\section*{Flat-band shift of an Ag-gated silica capacitor: why quadratic first, then linear?}

\subsection*{Question}

I am working through a model of an Ag-gated silica capacitor on silicon. The gate is biased positively, and Ag$^+$ ions enter the silica and drift towards the silicon. The data are:

\begin{itemize}
\item silica thickness $L = 100$ nm, initially free of charge;
\item voltage across the silica during stress, held at $V_{\mathrm{ox}} = 10$ V;
\item assumed relative permittivity of the silica, $\varepsilon_r = 3.9$;
\item assumed ion mobility at the stress temperature, $\mu = 2$ nm$^2$\,V$^{-1}$\,s$^{-1}$;
\item assumed ion concentration $C_0$ = 10¹⁶ cm$^{-3}$, held constant in the silica next to the gate from $t=0$ on.
\end{itemize}

The silicon interface blocks the ions: they stop there and keep their charge. I neglect diffusion and take the drift velocity $v$ as constant. For each flat-band reading the stress is interrupted so briefly that the ions do not move.

\begin{enumerate}
\item What is the flat-band shift after $200$ s and after $900$ s of stress?
\item When does its magnitude reach $0.5$ V?
\item Do the injected ions disturb the field enough to spoil the constant $v$?
\end{enumerate}

I expected one power law for the whole stress, but my sketch bends over from a parabola into a straight line. Why?

\subsection*{Answer}

The shift measures the first moment of the ion charge, taken from the gate. While the ion front is crossing the film, the number of moving ions grows, so the moment grows ever faster. Once the front has arrived, the number of moving ions is constant, and so is the growth rate.

\textbf{Step 1: from charge to flat-band shift.} Let $x$ run from the gate ($x=0$) to the silicon ($x=L$), let $\rho(x,t)$ be the ion charge density, and let $\varepsilon=\varepsilon_r\varepsilon_0$. At flat band the silicon carries no charge, so the field vanishes just beyond the interface, at $x=L^+$. Gauss's law then gives the field in the silica:
\begin{equation}
E_{\mathrm{fb}}(x) = -\frac{1}{\varepsilon}\int_x^{L^+}\rho(x',t)\,dx' .
\end{equation}
The gate voltage needed to produce this field is its integral from gate to silicon. The work-function difference is taken as unchanged, so this voltage is the whole shift. Exchanging the order of integration gives
\begin{equation}
\Delta V_{\mathrm{FB}} = \int_0^L E_{\mathrm{fb}}\,dx = -\frac{1}{\varepsilon}\int_0^{L^+} x\,\rho(x,t)\,dx .
\label{moment}
\end{equation}
Positive ions shift the flat-band voltage to negative values, and an ion counts in proportion to its distance from the gate.

\textbf{Step 2: where the ions are.} Without diffusion, the concentration $n$ obeys
\begin{equation}
\frac{\partial n}{\partial t}+v\frac{\partial n}{\partial x}=0,\qquad n(0,t)=C_0,\qquad n(x,0)=0 .
\end{equation}
The solution is a block: $n=C_0$ for $x<vt$ and $n=0$ ahead of the front. The front reaches the silicon at $t_L=L/v$. From then on the flux $C_0v$ piles up at the interface as a sheet with areal density
\begin{equation}
N_s = C_0v\,(t-t_L) = C_0\,(vt-L) .
\end{equation}

\textbf{Step 3: the two branches.} Let $q$ be the elementary charge, which is the charge of one Ag$^+$ ion. For $t\le t_L$, equation \eqref{moment} gives
\begin{equation}
|\Delta V_{\mathrm{FB}}| = \frac{qC_0}{\varepsilon}\int_0^{vt}x\,dx = \frac{qC_0v^2t^2}{2\varepsilon} .
\label{early}
\end{equation}
For $t\ge t_L$ the filled film and the sheet both contribute:
\begin{equation}
|\Delta V_{\mathrm{FB}}| = \frac{q}{\varepsilon}\left[\frac{C_0L^2}{2}+L\,C_0(vt-L)\right] = \frac{qC_0L}{\varepsilon}\left(vt-\frac{L}{2}\right) .
\label{late}
\end{equation}
At $t_L$ both branches give the same value,
\begin{equation}
V_L=\frac{qC_0L^2}{2\varepsilon},
\end{equation}
and the same slope, $qC_0Lv/\varepsilon$. The curve therefore has no kink. In terms of $V_L$ the branches read $V_L(vt/L)^2$ and $V_L(2vt/L-1)$.

\textbf{Step 4: velocity and voltage scale.} The applied field and the drift velocity are
\begin{equation}
E_0=\frac{V_{\mathrm{ox}}}{L}=0.100\ \mathrm{V\,nm^{-1}},\qquad v=\mu E_0=0.200\ \mathrm{nm\,s^{-1}},
\end{equation}
so the front arrives at $t_L=500$ s. For $V_L$, divide the areal ion charge of the filled film by twice the film capacitance per area:
\begin{equation}
V_L=\frac{qC_0L}{2\,\varepsilon/L}
=\frac{16.0\ \mathrm{nC\,cm^{-2}}}{2\times 34.5\ \mathrm{nF\,cm^{-2}}}
=0.232\ \mathrm{V} .
\end{equation}

\textbf{Step 5: the two readings.} At $200$ s the front has travelled $vt=40$ nm and is still inside the film. The quadratic branch \eqref{early} applies:
\begin{equation}
\Delta V_{\mathrm{FB}}=-V_L\left(\frac{vt}{L}\right)^2=-37.1\ \mathrm{mV} .
\end{equation}
At $900$ s, $vt=180$ nm exceeds $L$, so the linear branch \eqref{late} applies:
\begin{equation}
\Delta V_{\mathrm{FB}}=-V_L\left(\frac{2vt}{L}-1\right)=-0.603\ \mathrm{V} .
\end{equation}
Of this magnitude, $0.232$ V comes from the ions in the film and $0.371$ V from the sheet at the silicon.

If you continued the parabola to $900$ s, you would get a magnitude of $0.752$ V. The excess is
\begin{equation}
\frac{qC_0v^2t^2}{2\varepsilon}-\frac{qC_0L}{\varepsilon}\left(vt-\frac L2\right)=\frac{qC_0(vt-L)^2}{2\varepsilon},
\end{equation}
because the parabola lets ions travel on beyond the interface that stops them.

Stress time $t$ is the variable in the plot of $|\Delta V_{\mathrm{FB}}|$, with $L = 100$ nm, $V_{\mathrm{ox}} = 10$ V, $\varepsilon_r = 3.9$, $\mu = 2$ nm$^2$\,V$^{-1}$\,s$^{-1}$ and $C_0$ = 10¹⁶ cm$^{-3}$ held fixed. The shift follows the parabola until the front arrives at $t_L=500$ s, then continues without a kink as a straight line, while the continued parabola rises increasingly above it.

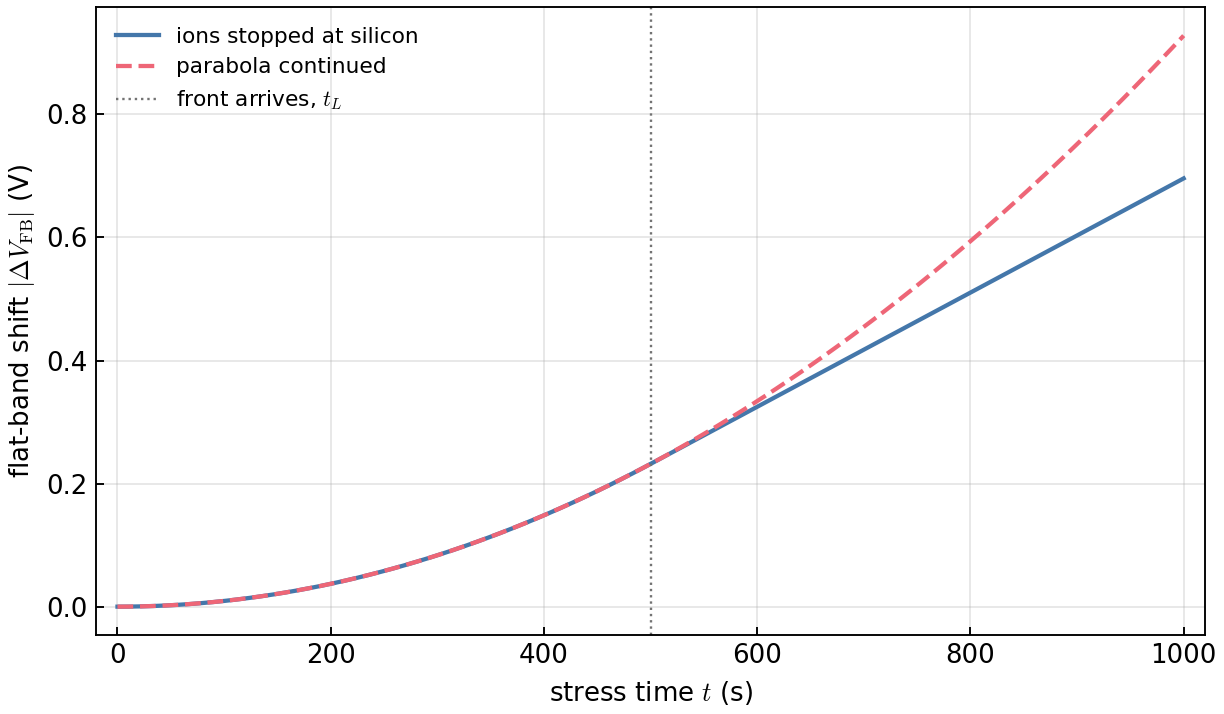

\textbf{Step 6: time to reach $0.5$ V.} This target lies above $V_L$, so it is reached on the linear branch. Solving \eqref{late} for the time, with $V_t$ as the target magnitude, gives
\begin{equation}
t=\frac{L}{2v}+\frac{\varepsilon V_t}{qC_0Lv}=250\ \mathrm{s}+539\ \mathrm{s}=789\ \mathrm{s} .
\end{equation}
The first term is where the straight line, extended backwards, meets zero shift: half the transit time. With $L$ known, that intercept yields $v$ without knowledge of $C_0$.

\textbf{Step 7: is the constant velocity consistent?} During stress the voltage across the silica is fixed, so the extra field $\delta E$ due to the ions must integrate to zero over the film. With the front at $a=vt\le L$, Gauss's law and this condition give
\begin{equation}
\delta E(x)=\frac{qC_0}{\varepsilon}\left[\min(x,a)-a+\frac{a^2}{2L}\right] .
\end{equation}
The extremes are $-(qC_0/\varepsilon)(a-a^2/2L)$ at the gate and $+(qC_0/\varepsilon)\,a^2/2L$ at the front. Both grow in magnitude until $a=L$, where each reaches $qC_0L/(2\varepsilon)$. The sheet that forms later sits at the film's edge. Its countercharge is in the silicon, and it leaves the field inside the film unchanged at fixed $V_{\mathrm{ox}}$. Hence, for the ion profile of Step 2,
\begin{equation}
\frac{|\delta E|}{E_0}\le\frac{qC_0L^2}{2\varepsilon V_{\mathrm{ox}}}=\frac{V_L}{V_{\mathrm{ox}}}=2.32\,\% .
\end{equation}
Since $v=\mu E$, the local drift velocity would change by at most this percentage. The constant $v$ is consistent to that level with your data.

\textbf{Results for your model capacitor:}
\begin{itemize}
\item $\Delta V_{\mathrm{FB}}=-37.1$ mV at $200$ s, on the quadratic branch;
\item $\Delta V_{\mathrm{FB}}=-0.603$ V at $900$ s, on the linear branch, where the magnitude grows by $0.928$ mV per second;
\item a magnitude of $0.5$ V at $789$ s.
\end{itemize}